# How neighbouring p levels set the polarizability of a Rydberg s state

A weak static field $F$ shifts a highly excited s state by $-\tfrac12\alpha F^2$. In second-order perturbation theory, each p level adds to the polarizability $\alpha$ a squared dipole element divided by an energy gap. With energies $-1/(2\nu^2)$, levels above contribute positively and levels below negatively (Fig. 1a).

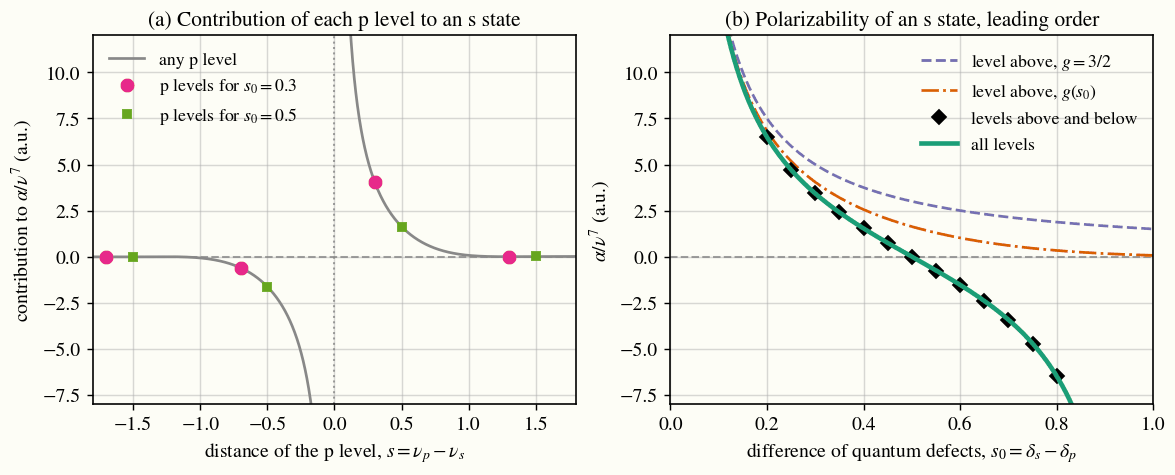

**Figure 1.** Quasi-classical polarizability of an s state to leading order in large $\nu$, for constant quantum defects $\delta_s$, $\delta_p$ and without spin. (a) Contribution of a p level at distance $s$; symbols mark the levels present for two values of $s_0=\delta_s-\delta_p$. (b) Sum over p levels, built up in stages. The radial dipole element is $\nu^2g(s)$, with $g(0)=3/2$.

**One level at a time.** For $s_0=0.3$, the nearest upper level (magenta, panel a) contributes about 4. If only the gap mattered, the next one up, at $s=1.3$, would still give $4\times0.3/1.3\approx0.9$. Its point lies on the zero line instead, so the dipole element itself must have almost vanished: the two wavefunctions slip out of phase along the orbit, and their contributions to the integral cancel.

**From one level to all.** Panel b adds the ingredients in turn. The dashed curve keeps only the changing gap; the dash-dotted curve also lets the dipole element weaken. Both stay positive. Including the level below (diamonds) allows a change of sign: at $s_0=0.3$, the diamond's height is the upper level's 4 less the depth of the magenta point at $s=-0.7$. All remaining levels barely move the result (solid curve).

The green squares explain the zero crossing: they form pairs of equal and opposite height, and their $s_0$ is where the solid curve meets zero. There the $\nu^7$ term vanishes, leaving a smaller term of order $\nu^6$. Well to the right of the crossing, $\alpha$ is negative and the field raises the s state, pushed up chiefly by the p level beneath it.